# Pulsed optomechanical entanglement and its EPR variance

**Claim.** A mechanical mode starts in a thermal state of mean phonon number $n_0$. A resolved-sideband pulse of duration $t$, blue-detuned by the mechanical frequency, squeezes it jointly with one temporal mode of the outgoing light. For $g\ll\kappa$ and no mechanical decoherence the EPR variance is

$$D=2(n_0+1)\left[e^{r}-\sqrt{e^{2r}-1}\right]^2,\qquad r=\frac{2g^2t}{\kappa},$$

and $D<2$ proves entanglement.

## 1. Premises and conventions

- Cavity mode $a$ at $\omega_c$, mechanical mode $b$ at $\Omega$, with $[a,a^\dagger]=[b,b^\dagger]=1$.
- $\kappa$ is the **energy** decay rate of the cavity; the field amplitude decays at $\kappa/2$. All cavity loss enters the collected output channel.
- The laser frequency is $\omega_c+\Omega$. The coupling is linearised about the coherent cavity amplitude, and $g$ is constant from time $0$ to $t$. The phase of $a$ is chosen so that $g>0$.
- Resolved sideband: $\kappa,g\ll\Omega$.
- There is no mechanical damping or heating during the pulse.
- At time $0$, $b$ is thermal with $\langle b^\dagger b\rangle=n_0$. The fluctuations of the cavity and of the input field are in vacuum, uncorrelated with $b$.
- Quadratures of a mode $o$: $X_o=(o+o^\dagger)/\sqrt2$ and $P_o=(o-o^\dagger)/(i\sqrt2)$. Then $[X_o,P_o]=i$, and each vacuum variance is $1/2$.

## 2. Hamiltonian and equations of motion

In the frame of the laser,

$$H=-\hbar\Omega\,a^\dagger a+\hbar\Omega\,b^\dagger b+\hbar g(a+a^\dagger)(b+b^\dagger).$$

Remove the free evolution: $a\to ae^{i\Omega s}$, $b\to be^{-i\Omega s}$. The products $ab$ and $a^\dagger b^\dagger$ become constant in time. The products $a^\dagger b$ and $ab^\dagger$ rotate at $2\Omega$ and average out, because $g,\kappa\ll\Omega$. What remains creates and destroys photon-phonon pairs:

$$H_I=\hbar g(ab+a^\dagger b^\dagger).$$

The Heisenberg equation gives $-igb^\dagger$ for $\dot a$ and $-iga^\dagger$ for $\dot b$. Add the cavity decay with its input field, and take the adjoint of the second equation:

$$\dot a=-\frac{\kappa}{2}a-igb^\dagger-\sqrt\kappa\,a_{\rm in},\qquad \dot b^\dagger=iga,\qquad a_{\rm out}=a_{\rm in}+\sqrt\kappa\,a.$$

Here $[a_{\rm in}(s),a_{\rm in}^\dagger(s')]=\delta(s-s')$, and the same holds for $a_{\rm out}$.

## 3. Solution for any $g/\kappa$

The equations are linear and couple $a$ to $b^\dagger$. Hence

$$a(s)=-iu(s)\,b^\dagger(0)+\ldots,\qquad b^\dagger(s)=v(s)\,b^\dagger(0)+\ldots,$$

where the dots contain $a(0)$ and $a_{\rm in}$, but not their adjoints. **The dots therefore annihilate the initial vacuum.** Insertion gives

$$\dot u=-\frac{\kappa}{2}u+gv,\qquad \dot v=gu,\qquad u(0)=0,\quad v(0)=1.$$

Eliminating $u$ gives $\ddot v+\frac{\kappa}{2}\dot v-g^2v=0$, with exponents

$$\lambda_\pm=-\frac{\kappa}{4}\pm\sqrt{\frac{\kappa^2}{16}+g^2},\qquad \lambda_+\lambda_-=-g^2.$$

The initial values $v(0)=1$, $\dot v(0)=0$ fix

$$v(s)=\frac{\lambda_+e^{\lambda_-s}-\lambda_-e^{\lambda_+s}}{\lambda_+-\lambda_-},\qquad u(s)=\frac{\dot v}{g}=\frac{g\,(e^{\lambda_+s}-e^{\lambda_-s})}{\lambda_+-\lambda_-}.$$

## 4. The light mode

The part of $a_{\rm out}(s)$ that contains $b^\dagger(0)$ is $-i\sqrt\kappa\,u(s)\,b^\dagger(0)$. Collect the output with this profile:

$$L=\int_0^t f(s)\,a_{\rm out}(s)\,ds,\qquad f(s)=\frac{u(s)}{\sqrt{\int_0^t u^2ds'}}.$$

Since $\int_0^t f^2ds=1$, $[L,L^\dagger]=1$. Insertion gives

$$L=-iS\,b^\dagger(0)+\ldots,\qquad S^2=\kappa\int_0^t u^2\,ds.$$

The integral follows from the equations for $u$ and $v$:

$$\frac{d}{ds}(v^2-u^2)=2guv-2u\left(-\frac{\kappa}{2}u+gv\right)=\kappa u^2.$$

Integrate from $0$ to $t$; from here on $u$ and $v$ denote the values at $t$:

$$S^2=v^2-u^2-1.$$

## 5. Second moments

Let $b=b(t)$. Light that has left before $t$ commutes with the mechanical mode at $t$, so $[b,L]=0$. In $bb^\dagger$, $L^\dagger L$ and $bL$, the vacuum-annihilating parts stand on the right and their adjoints on the left. These parts drop out, leaving $\langle b(0)b^\dagger(0)\rangle=n_0+1$:

$$\langle bb^\dagger\rangle=v^2(n_0+1),\qquad \langle L^\dagger L\rangle=S^2(n_0+1),\qquad \langle bL\rangle=-ivS(n_0+1).$$

The first moment gives $\langle b^\dagger b\rangle=v^2(n_0+1)-1$. The thermal state has no phase, so $\langle b^2\rangle=\langle L^2\rangle=\langle bL^\dagger\rangle=0$, and all first moments of $b$ and $L$ vanish.

The cross-correlations of the quadratures are

$$\langle X_bP_L\rangle=\langle P_bX_L\rangle=\mathrm{Im}\langle bL\rangle=-vS(n_0+1),\qquad \langle X_bX_L\rangle=\langle P_bP_L\rangle=0.$$

They are negative, so the sums $X_b+P_L$ and $P_b+X_L$ have reduced noise. These sums commute: $[X_b+P_L,\,P_b+X_L]=i-i=0$. Their uncertainty relation sets no positive lower bound on the noise.

## 6. EPR variance

Define

$$D=\mathrm{Var}(X_b+P_L)+\mathrm{Var}(P_b+X_L).$$

Each quadrature of $b$ has variance $\langle b^\dagger b\rangle+\frac12$, and each of $L$ has $\langle L^\dagger L\rangle+\frac12$. Therefore

$$D=2\left(\langle b^\dagger b\rangle+\langle L^\dagger L\rangle+1\right)-4vS(n_0+1)=2(n_0+1)(v-S)^2.$$

This holds for any $g/\kappa$ under the other premises.

**Limit $g\ll\kappa$ at fixed $r>0$.** Put $\varepsilon=g/\kappa$, so that $\kappa t=r/(2\varepsilon^2)$. Expansion of the square root gives

$$\lambda_+=\frac{2g^2}{\kappa}\left[1+O(\varepsilon^2)\right],\qquad \lambda_-=-\frac{\kappa}{2}\left[1+O(\varepsilon^2)\right].$$

Hence, as $\varepsilon\to0$:

- $\lambda_+t\to r$ and $\lambda_-t\to-\infty$;
- $v\to e^r$, since $-\lambda_-/(\lambda_+-\lambda_-)\to1$;
- $u\to0$, since $g/(\lambda_+-\lambda_-)\to0$;
- $S\to\sqrt{e^{2r}-1}$, by the relation $S^2=v^2-u^2-1$.

The result is

$$\boxed{D=2(n_0+1)\left[e^{r}-\sqrt{e^{2r}-1}\right]^2}$$

**Two-mode squeezing.** In this limit $v^2-S^2=1$. Write the remaining parts as $b=v\,b(0)+K^\dagger$ and $L=-iS\,b^\dagger(0)+J$. The commutators of $b$ and $L$ require

$$[K,K^\dagger]=S^2,\qquad [J,J^\dagger]=v^2,\qquad [J,K^\dagger]=-ivS.$$

Thus $|[J,K^\dagger]|^2=[J,J^\dagger][K,K^\dagger]$. This is equality in the Cauchy-Schwarz inequality for the coefficients of $J$ and $K$, so both are multiples of one vacuum mode $\ell$: $J=v\ell$, $K=iS\ell$. The pulse acts as

$$b=e^r\,b(0)-i\sqrt{e^{2r}-1}\;\ell^\dagger,\qquad L=e^r\,\ell-i\sqrt{e^{2r}-1}\;b^\dagger(0).$$

This is a two-mode squeezer with $\cosh\theta=e^r$, and $D=2(n_0+1)e^{-2\theta}$.

## 7. Why $D<2$ proves entanglement

For a product state the variances add:

$$D=(\mathrm{Var}X_b+\mathrm{Var}P_b)+(\mathrm{Var}X_L+\mathrm{Var}P_L).$$

For each mode, $\mathrm{Var}X+\mathrm{Var}P\ge2\sqrt{\mathrm{Var}X\,\mathrm{Var}P}\ge1$, so $D\ge2$. A separable state is a mixture of product states. The variance of a mixture is at least the weighted mean of the variances of its parts, so again $D\ge2$. A value below 2 excludes every separable state. A value of 2 or more decides nothing by this argument.

**Threshold.** Let $x=e^r$ and $y=x-\sqrt{x^2-1}=1/(x+\sqrt{x^2-1})$. Then $y$ falls as $x$ grows, and $x=(y+1/y)/2$. The condition $D<2$ means $y<1/\sqrt{n_0+1}$, hence

$$r>r_{\rm th}=\ln\frac{n_0+2}{2\sqrt{n_0+1}}.$$

For $n_0=0$ every $r>0$ suffices. For $r\to\infty$, taken after $g/\kappa\to0$, $y\to e^{-r}/2$ and $D\to\frac12(n_0+1)e^{-2r}$.

The plot below shows $D$ against $r$ in the limit $g\ll\kappa$, with $n_0$ held fixed along each curve. The curve for $n_0=0$ lies below the bound $D=2$ throughout, while the other two cross it at their thresholds $r_{\rm th}$, which are larger for larger $n_0$.

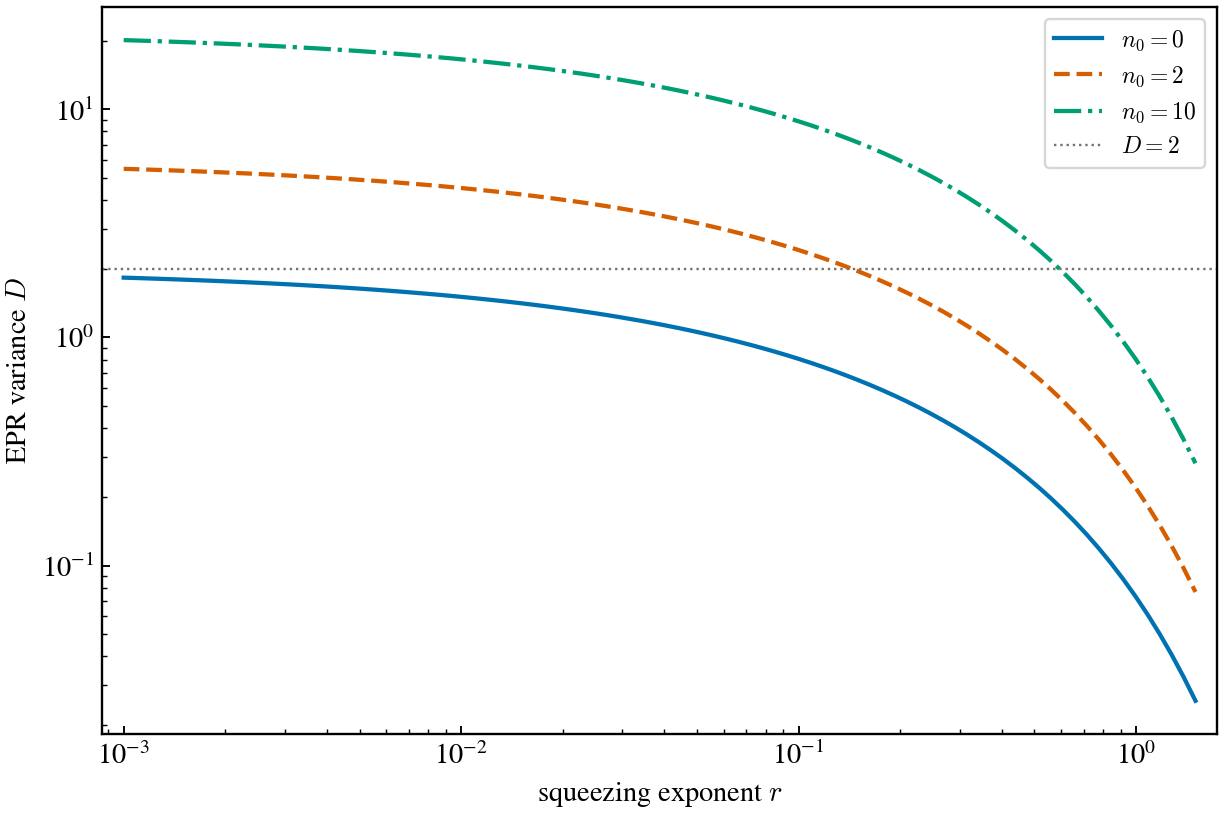

## 8. Numerical illustration

Take a model of a silicon optomechanical crystal, precooled to $n_0=0.2$. Assumed parameters: $\Omega/2\pi=5$ GHz, $\kappa/2\pi=500$ MHz, $g/2\pi=10$ MHz. The pulse lasts $t=200$ ns.

1. **Ratios.** $\kappa/\Omega=0.10$ and $g/\kappa=0.020$.
2. **Squeezing exponent.** $r=2g^2t/\kappa=0.503$. The threshold is $r_{\rm th}=0.00415$, so the pulse exceeds it.
3. **EPR variance for $g\ll\kappa$.** $D=0.272$.
4. **Finite $g/\kappa$.** The solution of section 3 gives $v=1.649$, $u=0.0659$ and $S=1.310$. Then $D=2(n_0+1)(v-S)^2=0.277$, which is 1.6 percent above the limiting value.

Both values lie below 2: in this model the pulse entangles the mechanical mode with the outgoing light mode $L$.